CONTACT VARIABILITY FROM THE NUMBER OF DEPLETION-LAYER DOPANTS

Lecturer: Two contacts with the same nominal doping hold different numbers of dopants under the metal. We want the resulting standard deviation of ln ρ_c, where ρ_c is the specific contact resistivity.

Student: Then I need to know what is allowed to vary.

Lecturer: The dopant number, and nothing else. These are the premises.

1. The semiconductor is n-type with fully ionised donors of density N, permittivity ε and tunnelling mass m. The layer 0 < x < W next to the metal is fully depleted.
2. The barrier height φ_B is an energy, measured from the Fermi level to the conduction band edge at x = 0. It is the same for all contacts. The elementary charge q is positive.
3. Transport is field emission: ρ_c = ρ_0 exp(b), where b is the WKB exponent for an electron at the Fermi level moving straight through the barrier. The prefactor ρ_0 is held fixed.
4. In b and in W, the Fermi energy ξ of the bulk electrons, counted from the bulk band edge, is neglected beside φ_B.
5. The dopant number n in the nominal depletion volume is Poisson distributed. Each contact is treated as if its n dopants were spread evenly, so a change in n acts as a uniform shift of doping.

Student: Start with the exponent. I don't want to take it on trust.

Lecturer: Let U(x) be the conduction band edge minus the Fermi level. For electron energies, Poisson's equation in the depleted layer reads

d²U/dx² = q²N/ε.

At x = W the field vanishes, so dU/dx = 0, and by premise 4 also U = 0. Integrating twice gives

U(x) = q²N(W − x)²/(2ε).

Setting U(0) = φ_B fixes the width:

W = √(2εφ_B/(q²N)).

The WKB transmission is exp(−b) with

b = (2/ħ) ∫₀ᵂ √(2mU) dx.

Here √(2mU) = q√(mN/ε) (W − x), and the integral of W − x from 0 to W is W²/2. Therefore

b = (q/ħ) √(mN/ε) W² = (2φ_B/(qħ)) √(mε/N).

With the energy

E00 = (qħ/2) √(N/(mε))

this is b = φ_B/E00, and so

ln(ρ_c/ρ_0) = φ_B/E00.

Student: So more doping means a larger E00 and a smaller resistivity. How strongly?

Lecturer: E00 is proportional to N^(1/2), so b is proportional to N^(−1/2). Differentiating at fixed φ_B and ρ_0,

d ln ρ_c / d ln N = −φ_B/(2E00).

Student: Now the dopants. Why should their relative fluctuation be one over a square root?

Lecturer: Write N̄ and W̄ for the nominal doping and the width that belongs to it, and A for the contact area. The mean count is n̄ = N̄W̄A. For a Poisson distribution, the mean of n(n − 1) is

Σ n(n − 1) e^(−n̄) n̄ⁿ/n! = n̄².

The variance is then n̄² + n̄ − n̄² = n̄. By premise 5 a contact with n dopants has the effective doping N = n/(W̄A), so N/N̄ = n/n̄. To first order δ ln N = (n − n̄)/n̄, and

std(ln N) = √n̄/n̄ = 1/√n̄.

Student: I object. A contact with extra dopants has a thinner depletion layer. You counted in a box of fixed width W̄, so you ignored that.

Lecturer: The box is fixed before the dopants are drawn. That is what gives the count the mean N̄W̄A and the Poisson variance. The change of the layer's width has already entered through the exponent: b was evaluated with W proportional to N^(−1/2).

Student: Could I freeze W in the exponent as well?

Lecturer: Then the barrier q²NW²/(2ε) would change in proportion to N, against premise 2. With φ_B fixed, the width has to respond.

Student: Fine. Combine them.

Lecturer: To first order, the standard deviation of ln ρ_c is the magnitude of the slope times the standard deviation of ln N:

std(ln ρ_c) = (φ_B/(2E00)) / √(N W A),

with all quantities on the right at their nominal values. The minus sign of the slope drops out, since a standard deviation is not negative.

Student: How does it scale with doping?

Lecturer: At fixed φ_B, 1/E00 contributes N^(−1/2). The product NW is proportional to N^(1/2), so its inverse square root contributes N^(−1/4). Together the spread goes as N^(−3/4) A^(−1/2).

Student: Premise 4 bothers me. Heavy doping fills the band. You can't just neglect ξ.

Lecturer: Let us restore it in the exponent and keep the fully depleted parabola. The band edge in the bulk now lies at U = −ξ, so

U + ξ = q²N(W_ξ − x)²/(2ε), with W_ξ = √(2ε(φ_B + ξ)/(q²N)).

The electron tunnels only where U > 0. Use U as the integration variable. From the parabola,

|dU/dx| = q √(2N(U + ξ)/ε).

Substituting dx = dU/|dU/dx| in the WKB integral gives

b_ξ = (1/E00) ∫₀^φ_B √(U/(U + ξ)) dU
 = (1/E00) [√(φ_B(φ_B + ξ)) − ξ arsinh √(φ_B/ξ)].

For ξ → 0 the integrand tends to 1 and b_ξ returns to φ_B/E00. For ξ > 0 the integrand is below 1, so b_ξ is smaller than φ_B/E00.

Student: And the spread?

Lecturer: Hold ξ fixed, since the dopants we vary are those in the depletion layer and not those of the bulk. The integral does not contain N, so b_ξ again goes as N^(−1/2), and the same steps give

std(ln ρ_c) = (b_ξ/2) / √(N W_ξ A).

Compared with the earlier formula, the numerator is smaller and W_ξ is larger than W. Within this model, with ρ_0 fixed, the formula with φ_B/(2E00) is therefore an upper bound on the first-order spread.

Student: Put in numbers. Take a Mo contact on n-InGaAs, 30 nm by 30 nm, doped to 5 × 10¹⁹ cm⁻³.

Lecturer: I use that geometry and doping for a model contact. Its parameters are assumed: a barrier φ_B = 0.3 eV, a relative permittivity of 14 and a tunnelling mass of 0.05 free-electron masses. The results belong to this model. They are

E00 = 157 meV
φ_B/E00 = 1.91
W = 3.05 nm
N W A = 137 dopants

The spread is

std(ln ρ_c) = (1.91/2)/√(137) = 0.0816.

One standard deviation upward in ln ρ_c multiplies the resistivity by 1.09.

Student: You linearised. Does that hold with so few dopants?

Lecturer: Take ln(ρ_c/ρ_0) = (φ_B/E00)√(n̄/n) without linearising, and sum over the Poisson distribution from n = 1 to n = 400. The standard deviation becomes 0.0827, which differs from the first-order value by 1.3 percent.

Student: And the filled band?

Lecturer: For a parabolic, spin-degenerate band of the same mass at zero temperature, with one electron per donor,

ξ = ħ²(3π²N)^(2/3)/(2m) = 0.990 eV.

This is larger than the assumed φ_B, so premise 4 is not met for such a band. The formula that keeps ξ gives a spread of 0.0192. The value 0.0816 is then the upper bound just derived, and the difference between the two is the effect of band filling on the exponent and on the depletion width.

The plot below shows both first-order spreads against the nominal doping, for the same 30 nm by 30 nm contact with φ_B = 0.3 eV, relative permittivity 14 and mass ratio 0.05 held fixed, and with ξ taken from the band formula at each nominal doping. Both spreads fall as the doping rises, but the one that keeps ξ falls faster, so the upper bound exceeds it by a growing factor. The vertical line marks ξ = φ_B, at 8.34 × 10¹⁸ cm⁻³; even there the two curves are clearly apart.

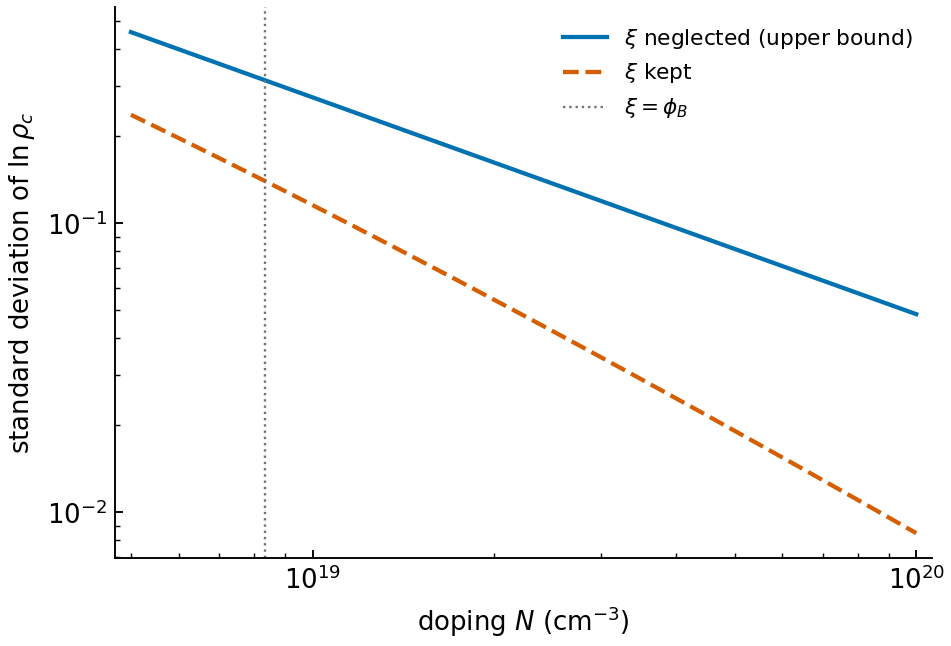

